\section{Landau--Zener crossing with a decaying level}

Two coupled states whose energies cross linearly in time exchange population near the crossing. Let one of them also decay at a constant rate. We show that the probability of remaining in the other state after an infinite sweep is independent of that rate, and we determine how the decay changes the course of the transition in time.

\subsection{Premises}

The model is defined by four premises.

\begin{enumerate}
\item Two orthonormal, time-independent states $|1\rangle$ and $|2\rangle$, the diabatic levels, have the energies $+\alpha t/2$ and $-\alpha t/2$ at all times. The constant $\alpha>0$ is the rate of change of their energy difference.
\item The levels are coupled by a constant matrix element $a\neq0$. Its phase is absorbed into $|2\rangle$, so that $a$ is real and positive.
\item Level 1 is stable. The population of level 2 decays without memory, at a constant rate $\Gamma\geq0$, into states outside the pair, and these states do not act back on the pair.
\item The system is prepared in level 1 at a time $t_0\to-\infty$, and the populations are read at $t\to+\infty$.
\end{enumerate}

Let $H_0$ be the Hermitian Hamiltonian given by the first two premises, and let $\Pi_2=|2\rangle\langle2|$. The third premise means that the density matrix $\rho$, restricted to the pair, obeys
\begin{equation}
\frac{d\rho}{dt}=-\frac{i}{\hbar}[H_0,\rho]-\frac{\Gamma}{2}\left(\Pi_2\rho+\rho\,\Pi_2\right)
=-\frac{i}{\hbar}\left(H\rho-\rho H^\dagger\right),
\label{eq:lzd-master}
\end{equation}
where $H=H_0-i\hbar\Gamma\,\Pi_2/2$. By the product rule, $\rho=cc^\dagger$ solves this equation if the column $c=(c_1,c_2)^{T}$ satisfies
\begin{equation}
i\hbar\frac{d}{dt}\begin{pmatrix}c_1\\ c_2\end{pmatrix}
=\begin{pmatrix}\alpha t/2 & a\\ a & -\alpha t/2-i\hbar\Gamma/2\end{pmatrix}
\begin{pmatrix}c_1\\ c_2\end{pmatrix}.
\label{eq:lzd-schr}
\end{equation}
The initial state is pure, so Eq.~\eqref{eq:lzd-schr} describes the whole evolution of the pair. In this convention $\Gamma$ is the decay rate of the population: without coupling, $|c_2|^2$ falls as $e^{-\Gamma t}$. The quantity sought is the survival probability $P=\lim_{t\to\infty}|c_1(t)|^2$.

We measure time in units of $\sqrt{\hbar/\alpha}$ and define
\begin{equation}
\tau=t\sqrt{\frac{\alpha}{\hbar}},\qquad
\delta=\frac{a^2}{\hbar\alpha},\qquad
\gamma=\Gamma\sqrt{\frac{\hbar}{\alpha}}.
\label{eq:lzd-scales}
\end{equation}
Dividing Eq.~\eqref{eq:lzd-schr} by $\sqrt{\hbar\alpha}$ and writing a dot for $d/d\tau$ gives
\begin{equation}
i\dot c_1=\frac{\tau}{2}\,c_1+\sqrt{\delta}\,c_2,\qquad
i\dot c_2=\sqrt{\delta}\,c_1-\left(\frac{\tau}{2}+\frac{i\gamma}{2}\right)c_2 .
\label{eq:lzd-scaled}
\end{equation}
The problem thus has two parameters, the coupling $\delta$ and the damping $\gamma$. Complex conjugation of Eq.~\eqref{eq:lzd-scaled} shows that $(c_1^*,-c_2^*)$ obeys the same equations with the signs of both terms $\tau/2$ reversed and the damping unchanged. A sweep in the opposite direction therefore gives the same populations, and the choice $\alpha>0$ is no restriction.

\subsection{The norm does not grow}

We multiply the two equations \eqref{eq:lzd-scaled} by $c_1^*$ and $c_2^*$, respectively, and take imaginary parts:
\begin{equation}
\frac{d|c_1|^2}{d\tau}=2\sqrt{\delta}\,\mathrm{Im}(c_1^*c_2),\qquad
\frac{d|c_2|^2}{d\tau}=-2\sqrt{\delta}\,\mathrm{Im}(c_1^*c_2)-\gamma|c_2|^2 .
\end{equation}
The coupling terms cancel in the sum, so the squared norm $\|c\|^2=|c_1|^2+|c_2|^2$ obeys
\begin{equation}
\frac{d}{d\tau}\|c\|^2=-\gamma|c_2|^2\leq0 .
\label{eq:lzd-norm}
\end{equation}
Because the equations are linear, the difference of two solutions $c$ and $\hat c$ is again a solution, and Eq.~\eqref{eq:lzd-norm} applies to it. Hence
\begin{equation}
\|\hat c(\tau)-c(\tau)\|\leq\|\hat c(\tau_0)-c(\tau_0)\|
\qquad\text{for all }\tau\geq\tau_0 .
\label{eq:lzd-contract}
\end{equation}
Two solutions that are close at one time stay at least as close afterwards. This inequality will give a definite meaning to preparation in the infinite past.

\subsection{Complex shift of time}

The matrix of the system \eqref{eq:lzd-scaled} has the trace $-i\gamma/2$. We remove it by taking a common factor out of both amplitudes,
\begin{equation}
c_j(\tau)=e^{-\gamma\tau/4}\,b_j(\tau),\qquad j=1,2 .
\label{eq:lzd-gauge}
\end{equation}
Since $i\dot c_j=e^{-\gamma\tau/4}(i\dot b_j-i\gamma b_j/4)$, the substitution adds $i\gamma/4$ to both diagonal elements. They become $\tau/2+i\gamma/4$ and $-\tau/2-i\gamma/4$, which are equal and opposite. Time and damping now occur in the single combination
\begin{equation}
s=\tau+\frac{i\gamma}{2}
=\sqrt{\frac{\alpha}{\hbar}}\left(t+\frac{i\hbar\Gamma}{2\alpha}\right).
\label{eq:lzd-shift}
\end{equation}
Because $\gamma$ is constant, $d/d\tau=d/ds$, and
\begin{equation}
i\frac{db_1}{ds}=\frac{s}{2}\,b_1+\sqrt{\delta}\,b_2,\qquad
i\frac{db_2}{ds}=\sqrt{\delta}\,b_1-\frac{s}{2}\,b_2 .
\label{eq:lzd-b}
\end{equation}
These are the equations of the crossing without decay, written in a complex time. Their coefficients are entire functions of $s$, so by the existence theorem for linear differential equations their solutions are entire as well. Physical time runs along the horizontal line $\mathrm{Im}\,s=\gamma/2$. The damping has left the differential equations, but it remains in the height of this line and in the prefactor of Eq.~\eqref{eq:lzd-gauge}, and both must be followed to the end.

\subsection{Reduction to Weber's equation}

We differentiate the first of Eqs.~\eqref{eq:lzd-b} and use both of them to replace the first derivatives:
\begin{align}
i\frac{d^2b_1}{ds^2}
&=\frac{b_1}{2}-\frac{is}{2}\left(\frac{s}{2}\,b_1+\sqrt{\delta}\,b_2\right)
-i\sqrt{\delta}\left(\sqrt{\delta}\,b_1-\frac{s}{2}\,b_2\right)\nonumber\\
&=\frac{b_1}{2}-i\left(\frac{s^2}{4}+\delta\right)b_1 .
\end{align}
The terms in $b_2$ have cancelled, leaving
\begin{equation}
\frac{d^2b_1}{ds^2}+\left(\frac{s^2}{4}+\delta+\frac{i}{2}\right)b_1=0 .
\label{eq:lzd-second}
\end{equation}
Conversely, let $b_1$ solve Eq.~\eqref{eq:lzd-second} and let $b_2$ be defined by the first of Eqs.~\eqref{eq:lzd-b}, which is possible because $\delta>0$. The same computation read backwards then yields the second of Eqs.~\eqref{eq:lzd-b}.

Next we rotate the variable and introduce an index:
\begin{equation}
z=ks,\qquad k=e^{-3\pi i/4},\qquad \nu=-i\delta .
\label{eq:lzd-z}
\end{equation}
Since $k^2=i$, we have $d^2/ds^2=i\,d^2/dz^2$ and $s^2=-iz^2$. Division of Eq.~\eqref{eq:lzd-second} by $i$ gives Weber's equation,
\begin{equation}
\frac{d^2b_1}{dz^2}+\left(\nu+\frac12-\frac{z^2}{4}\right)b_1=0 .
\label{eq:lzd-weber}
\end{equation}
One solution is the parabolic cylinder function $D_\nu(z)$. In terms of Kummer's confluent hypergeometric function $M$ and Euler's gamma function, written $\Gamma_{\mathrm E}$ to distinguish it from the decay rate, it is
\begin{align}
D_\nu(z)=2^{\nu/2}e^{-z^2/4}\Bigg[&\frac{\sqrt{\pi}}{\Gamma_{\mathrm E}\!\left(\frac{1-\nu}{2}\right)}\,
M\!\left(-\frac{\nu}{2},\frac12,\frac{z^2}{2}\right)\nonumber\\
&-\frac{\sqrt{2\pi}\,z}{\Gamma_{\mathrm E}\!\left(-\frac{\nu}{2}\right)}\,
M\!\left(\frac{1-\nu}{2},\frac32,\frac{z^2}{2}\right)\Bigg].
\label{eq:lzd-kummer}
\end{align}
We use three standard properties of this entire function, valid for any fixed complex index. The first is the recurrence
\begin{equation}
\frac{dD_\nu}{dz}=-\frac{z}{2}\,D_\nu(z)+\nu D_{\nu-1}(z).
\label{eq:lzd-rec}
\end{equation}
The second is the behaviour for $|z|\to\infty$ in the sector $|\arg z|<3\pi/4$,
\begin{equation}
D_\nu(z)=z^\nu e^{-z^2/4}\left[1+O(z^{-2})\right].
\label{eq:lzd-as1}
\end{equation}
The third is the behaviour for $|z|\to\infty$ in the sector $-5\pi/4<\arg z<-\pi/4$,
\begin{align}
D_\nu(z)={}&z^\nu e^{-z^2/4}\left[1+O(z^{-2})\right]\nonumber\\
&-\frac{\sqrt{2\pi}}{\Gamma_{\mathrm E}(-\nu)}\,e^{-i\pi\nu}z^{-\nu-1}e^{z^2/4}\left[1+O(z^{-2})\right].
\label{eq:lzd-as2}
\end{align}
Both expansions hold uniformly in closed subsectors, and powers of $z$ are taken with the value of $\arg z$ in the stated range.

We take $b_1=ND_\nu(z)$ with a constant $N$; that this choice meets the initial condition is proved below. The recurrence \eqref{eq:lzd-rec}, together with $-ikz=s$ and $i\nu=\delta$, gives
\begin{equation}
i\frac{db_1}{ds}=ikN\left(-\frac{z}{2}\,D_\nu+\nu D_{\nu-1}\right)
=\frac{s}{2}\,b_1+k\,\delta\,ND_{\nu-1}.
\end{equation}
Comparison with the first of Eqs.~\eqref{eq:lzd-b} identifies $b_2=Nk\sqrt{\delta}\,D_{\nu-1}(z)$. Restoring the prefactor and choosing $N=e^{-\pi\delta/4}$, we obtain the solution
\begin{align}
c_1(\tau)&=e^{-\pi\delta/4}\,e^{-\gamma\tau/4}\,D_{\nu}(z),\nonumber\\
c_2(\tau)&=k\sqrt{\delta}\;e^{-\pi\delta/4}\,e^{-\gamma\tau/4}\,D_{\nu-1}(z).
\label{eq:lzd-sol}
\end{align}

\subsection{The initial condition}

Let $\theta=\arg s$, taken in the interval $[0,\pi]$. As $\tau$ runs from $-\infty$ to $+\infty$ along the line $\mathrm{Im}\,s=\gamma/2$, this angle falls from $\pi$ to $0$; for $\gamma=0$ it jumps between these values at $\tau=0$. By Eq.~\eqref{eq:lzd-z}, $|z|=|s|$ and $\arg z=\theta-3\pi/4$. The variable $z$ therefore arrives from the direction $\pi/4$ and leaves in the direction $-3\pi/4$.

Two moduli control the asymptotic forms. From $z^2=is^2$ and $s^2=\tau^2-\gamma^2/4+i\gamma\tau$ we find
\begin{equation}
e^{-z^2/4}=e^{\gamma\tau/4}\exp\left[-\frac{i}{4}\left(\tau^2-\frac{\gamma^2}{4}\right)\right].
\label{eq:lzd-gauss}
\end{equation}
The real exponential on the right cancels the prefactor $e^{-\gamma\tau/4}$ in Eq.~\eqref{eq:lzd-sol}. Since $\nu$ is purely imaginary, the modulus of $z^\nu$ is fixed by the argument of $z$:
\begin{equation}
|z^\nu|=\left|e^{-i\delta(\ln|z|+i\arg z)}\right|=e^{\delta(\theta-3\pi/4)} .
\label{eq:lzd-power}
\end{equation}
Wherever the expansion \eqref{eq:lzd-as1} applies, its use for the indices $\nu$ and $\nu-1$ in Eq.~\eqref{eq:lzd-sol} thus gives
\begin{equation}
|c_1|=e^{-\delta(\pi-\theta)}\left[1+O(|s|^{-2})\right],\qquad
\frac{c_2}{c_1}=\frac{\sqrt{\delta}}{s}\left[1+O(|s|^{-2})\right].
\label{eq:lzd-early}
\end{equation}
It applies for $\tau\to-\infty$, where $\arg z\to\pi/4$. There $\theta\to\pi$ and $|s|\to\infty$, so that $|c_1|\to1$ and $c_2\to0$.

Now let $\hat c$ be the solution prepared in level 1 at a finite time $\tau_0$. Its overall phase does not affect any population, and we choose it equal to the phase of $c_1(\tau_0)$. The inequality \eqref{eq:lzd-contract} then reads
\begin{equation}
\|\hat c(\tau)-c(\tau)\|^2\leq\bigl(1-|c_1(\tau_0)|\bigr)^2+|c_2(\tau_0)|^2 ,
\qquad\tau\geq\tau_0 .
\end{equation}
The right side is independent of $\tau$ and vanishes as $\tau_0\to-\infty$. The populations of the prepared system therefore converge, uniformly in time, to those of Eq.~\eqref{eq:lzd-sol}. That solution is the one required by the fourth premise, and the two ends of the sweep may be sent to infinity independently.

\subsection{The survival probability}

For $\tau\to+\infty$ the argument of $z$ tends to $-3\pi/4$, the edge of the sector of Eq.~\eqref{eq:lzd-as1}, so the two-term expansion \eqref{eq:lzd-as2} is needed. We write $c_j=A_j+B_j$, where $A_j$ comes from the term with $e^{-z^2/4}$ and $B_j$ from the term with $e^{z^2/4}$. The parts $A_j$ have the form already found in Eq.~\eqref{eq:lzd-early}:
\begin{equation}
|A_1|\simeq e^{-\delta(\pi-\theta)},\qquad
|A_2|\simeq\frac{\sqrt{\delta}}{|s|}\,e^{-\delta(\pi-\theta)} .
\label{eq:lzd-A}
\end{equation}
Here $\simeq$ denotes equality up to a factor $1+O(|s|^{-2})$.

In $B_1$ the exponential $e^{z^2/4}$ has the modulus $e^{-\gamma\tau/4}$, which combines with the prefactor to give $e^{-\gamma\tau/2}$. The other factors are $N=e^{-\pi\delta/4}$, $|e^{-i\pi\nu}|=e^{-\pi\delta}$ and $|z^{-\nu-1}|=e^{-\delta(\theta-3\pi/4)}/|s|$. Their product is
\begin{equation}
|B_1|\simeq\frac{\sqrt{2\pi}\,e^{-\pi\delta/2}}{|\Gamma_{\mathrm E}(i\delta)|}\,
\frac{e^{-\delta\theta}\,e^{-\gamma\tau/2}}{|s|}.
\end{equation}
The reflection formula gives $|\Gamma_{\mathrm E}(i\delta)|^2=\pi/(\delta\sinh\pi\delta)$, so the square of the first fraction is $2\delta e^{-\pi\delta}\sinh\pi\delta=\delta(1-e^{-2\pi\delta})$. In $B_2$ the index is lower by one. This supplies one more power of $z$ and replaces $\Gamma_{\mathrm E}(i\delta)$ by $\Gamma_{\mathrm E}(1+i\delta)=i\delta\,\Gamma_{\mathrm E}(i\delta)$. With the factor $\sqrt{\delta}$ of Eq.~\eqref{eq:lzd-sol} we obtain
\begin{equation}
|B_2|\simeq\sqrt{1-e^{-2\pi\delta}}\;e^{-\delta\theta}\,e^{-\gamma\tau/2},\qquad
|B_1|\simeq\frac{\sqrt{\delta}}{|s|}\,|B_2| .
\label{eq:lzd-B}
\end{equation}

As $\tau\to+\infty$, the angle $\theta$ tends to zero and $B_1$ vanishes for every $\gamma\geq0$. What remains of the amplitude is $|A_1|\to e^{-\pi\delta}$. Under the four premises the survival probability is therefore
\begin{equation}
P=e^{-2\pi\delta}=\exp\left(-\frac{2\pi a^2}{\hbar\alpha}\right)
\qquad\text{for every constant }\Gamma\geq0 .
\label{eq:lzd-result}
\end{equation}
This is the Landau--Zener formula, unchanged by the decay. The damping has dropped out in two steps. The growth of the Gaussian factor \eqref{eq:lzd-gauss} along the shifted line cancels the common damping factor. The remaining modulus \eqref{eq:lzd-power} depends on the angle through which $s$ turns about the origin, and a horizontal line subtends the angle $\pi$ whatever its height.

The fate of the complementary probability does depend on the decay. For $\gamma=0$, Eqs.~\eqref{eq:lzd-A} and \eqref{eq:lzd-B} give $|c_2|^2\to1-P$, in agreement with conservation of the norm. For $\gamma>0$ both $A_2$ and $B_2$ vanish at late times, and level 2 ends empty. Integration of Eq.~\eqref{eq:lzd-norm} gives the probability lost from the pair up to the time $t$,
\begin{equation}
L(t)=1-|c_1|^2-|c_2|^2=\Gamma\int_{-\infty}^{t}|c_2(t')|^2\,dt' .
\label{eq:lzd-loss}
\end{equation}
Hence $L(\infty)=1-P$ for every $\Gamma>0$. The total loss is independent of the decay rate, because the time integral of the population of level 2 equals $(1-P)/\Gamma$.

\subsection{Strong damping and finite sweeps}

The time course of the transition takes a simple form for strong damping. Put $x=2\tau/\gamma=2\alpha t/(\hbar\Gamma)$ and let $\gamma\to\infty$ at fixed $\delta$ and $x$. Then $|s|=(\gamma/2)\sqrt{1+x^2}$ grows without bound, while $\theta=\pi/2-\arctan x$ stays fixed. The argument of $z$ lies strictly between $-3\pi/4$ and $\pi/4$, so Eq.~\eqref{eq:lzd-early} holds for each $x$ and gives
\begin{equation}
|c_1|^2=p(t)\left[1+O(\gamma^{-2})\right],\qquad
p(t)=\exp\left[-\delta\left(\pi+2\arctan\frac{2\alpha t}{\hbar\Gamma}\right)\right].
\label{eq:lzd-strong}
\end{equation}
Differentiation shows that $p$ obeys a rate equation,
\begin{equation}
\frac{dp}{dt}=-w(t)\,p,\qquad
w(t)=\frac{a^2\,\Gamma}{\alpha^2t^2+\hbar^2\Gamma^2/4}.
\label{eq:lzd-rate}
\end{equation}
The rate is a Lorentzian in time, with height $4a^2/(\hbar^2\Gamma)$ and full width at half maximum $\hbar\Gamma/\alpha$. Stronger damping lowers the rate and prolongs its action in the same proportion, so that the area
\begin{equation}
\int_{-\infty}^{\infty}w(t)\,dt=\frac{2\pi a^2}{\hbar\alpha}
\end{equation}
is the exponent of Eq.~\eqref{eq:lzd-result}.

The same limit shows why the sweep has to be infinite. Let the system be prepared in level 1 at $t=-T$ and observed at $t=T$, with $x_T=2\alpha T/(\hbar\Gamma)$ fixed. By Eq.~\eqref{eq:lzd-early}, the solution $c(t)/c_1(-T)$ differs from the prepared state at $t=-T$ by a vector of norm $O(\gamma^{-1})$. By Eq.~\eqref{eq:lzd-contract} this difference does not grow. The survival probability of the finite sweep therefore tends to
\begin{equation}
P_T=\frac{p(T)}{p(-T)}=e^{-4\delta\arctan x_T}
=P\,\exp\left(4\delta\arctan\frac{\hbar\Gamma}{2\alpha T}\right).
\label{eq:lzd-finite}
\end{equation}
This exceeds $P$ and increases with $\Gamma$, since a finite sweep omits the wings of the Lorentzian. It approaches $P$ as the final energy separation $\alpha T$ becomes large compared with $2\delta\hbar\Gamma$.

\subsection{Illustration: a chirped laser and spontaneous loss}

Consider a laser chirped across the sodium D$_2$ line. We represent the atom by a two-level model at rest, with ground state $|1\rangle$, excited state $|2\rangle$ and transition frequency $\omega_0$. The field has constant amplitude and the phase $\phi(t)=\omega_0t+\beta t^2/2$, so that its detuning is $d\phi/dt-\omega_0=\beta t$. With the Rabi frequency $\Omega$, the Hermitian part of the Hamiltonian is
\begin{equation}
H_{\mathrm{lab}}=\hbar\omega_0\,\Pi_2+\hbar\Omega\cos\phi(t)\,\bigl(|1\rangle\langle2|+|2\rangle\langle1|\bigr).
\end{equation}
We write the amplitudes of the two states as $e^{i\beta t^2/4}c_1$ and $e^{i\beta t^2/4-i\phi}c_2$, which changes neither the populations nor the decay term. The diagonal energies become $+\hbar\beta t/2$ and $-\hbar\beta t/2$, and the off-diagonal elements become $(\hbar\Omega/2)(1+e^{\mp2i\phi})$. We adopt the rotating-wave approximation, which omits the terms $e^{\mp2i\phi}$, as a premise of the model. If spontaneous emission takes the atom to states that the laser does not couple, Eq.~\eqref{eq:lzd-schr} follows with
\begin{equation}
\alpha=\hbar\beta,\qquad a=\frac{\hbar\Omega}{2},\qquad
P=\exp\left(-\frac{\pi\Omega^2}{2\beta}\right).
\label{eq:lzd-laser}
\end{equation}

If instead a fraction $f$ of the emissions returns the atom to level 1, the term $f\Gamma\rho_{22}|1\rangle\langle1|$ is added to Eq.~\eqref{eq:lzd-master}. Variation of constants then gives
\begin{equation}
\rho(t)=c(t)c^\dagger(t)+f\Gamma\int_{t_0}^{t}\rho_{22}(t')\,u(t,t')\,u^\dagger(t,t')\,dt',
\end{equation}
where $u(t,t')$ solves Eq.~\eqref{eq:lzd-schr} and starts in level 1 at $t'$. The first term describes atoms that have not emitted, and the second adds a non-negative amount to $\rho_{11}$. In that case $P$ is the probability of ending in the ground state without having emitted a photon, and it is a lower bound on the final ground-state population. We take $f=0$ in what follows.

All parameters are assumed round values, and the results belong to the model, not to sodium itself. We assume a Rabi frequency $\Omega/2\pi=10$~MHz, a chirp $\beta/2\pi=1$~MHz/ns and a decay rate $\Gamma_{\mathrm a}=0.06$~ns$^{-1}$, which corresponds to a lifetime of 16.7~ns. For comparison we also take $\Gamma=0$ and an assumed faster decay, $\Gamma_{\mathrm b}=0.6$~ns$^{-1}$. The unit of time is $\sqrt{\hbar/\alpha}=12.6$~ns, the coupling is $\delta=0.157$, and the two nonzero dampings are $\gamma_{\mathrm a}=0.757$ and $\gamma_{\mathrm b}=7.57$. Equation~\eqref{eq:lzd-laser} gives
\begin{equation}
P=0.3727
\end{equation}
for all three decay rates.

The table lists the populations during a sweep begun in the infinite past, computed from Eqs.~\eqref{eq:lzd-sol} and \eqref{eq:lzd-kummer}. It also gives the loss \eqref{eq:lzd-loss} for $\Gamma_{\mathrm a}$ and the strong-damping form $p$ of Eq.~\eqref{eq:lzd-strong} for $\Gamma_{\mathrm b}$.

\begin{center}
\begin{tabular}{r|c|ccc|cc}
\hline
 & $\Gamma=0$ & \multicolumn{3}{c|}{$\Gamma=\Gamma_{\mathrm a}$} & \multicolumn{2}{c}{$\Gamma=\Gamma_{\mathrm b}$}\\
$t$ (ns) & $|c_1|^2$ & $|c_1|^2$ & $|c_2|^2$ & $L$ & $|c_1|^2$ & $p$\\
\hline
$-50$ & 0.9904 & 0.9620 & 0.0090 & 0.0289 & 0.7874 & 0.7870\\
$0$ & 0.8052 & 0.7322 & 0.1217 & 0.1460 & 0.6173 & 0.6105\\
$50$ & 0.2859 & 0.3621 & 0.0539 & 0.5839 & 0.4730 & 0.4736\\
$200$ & 0.3688 & 0.3753 & 0.0002 & 0.6245 & 0.4010 & 0.4012\\
$1000$ & 0.3697 & 0.3733 & 0 & 0.6267 & 0.3783 & 0.3783\\
$\infty$ & 0.3727 & 0.3727 & 0 & 0.6273 & 0.3727 & 0.3727\\
\hline
\end{tabular}
\end{center}

Without decay, the parts $A_1$ and $B_1$ interfere, and the ground-state population oscillates about $P$ with an amplitude that falls as $1/t$. With decay, Eq.~\eqref{eq:lzd-B} suppresses this interference by the factor $e^{-\Gamma t/2}$, and the late approach to $P$ is from above, through the factor $e^{2\delta\theta}$ in $|A_1|^2$. For $\Gamma_{\mathrm b}$ the strong-damping form reproduces the listed populations to within 2 per cent. The faster decay delays the approach to the limit: at $t=200$~ns the ground-state population exceeds $P$ by 0.69 per cent for $\Gamma_{\mathrm a}$ and by 7.6 per cent for $\Gamma_{\mathrm b}$. At the end of the infinite sweep both decay rates leave the fraction 0.3727 of the model atoms in the ground state, and the fraction 0.6273 has been lost by spontaneous emission.

The oscillation that follows the crossing without decay is damped for $\Gamma_{\mathrm a}$ and gives way to a slow, monotonic fall for $\Gamma_{\mathrm b}$. The figure shows this in the ground-state population $|c_1|^2$ of Eq.~\eqref{eq:lzd-sol} near the crossing, for a sweep begun in the infinite past with the coupling held at $\delta=0.157$. The curve for $\Gamma_{\mathrm b}$ stays close to the strong-damping form $p$; it starts to fall earlier than the other two and is still well above the common limit $P=0.3727$ at the end of the interval shown.

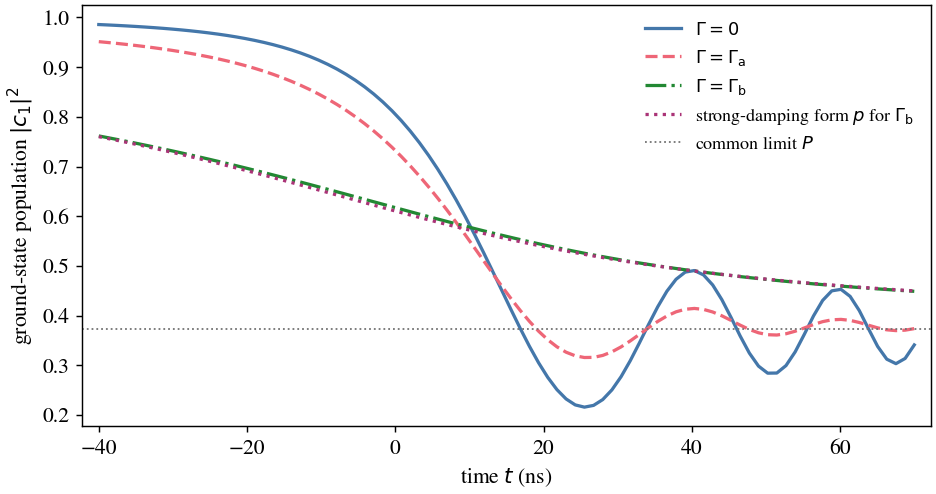

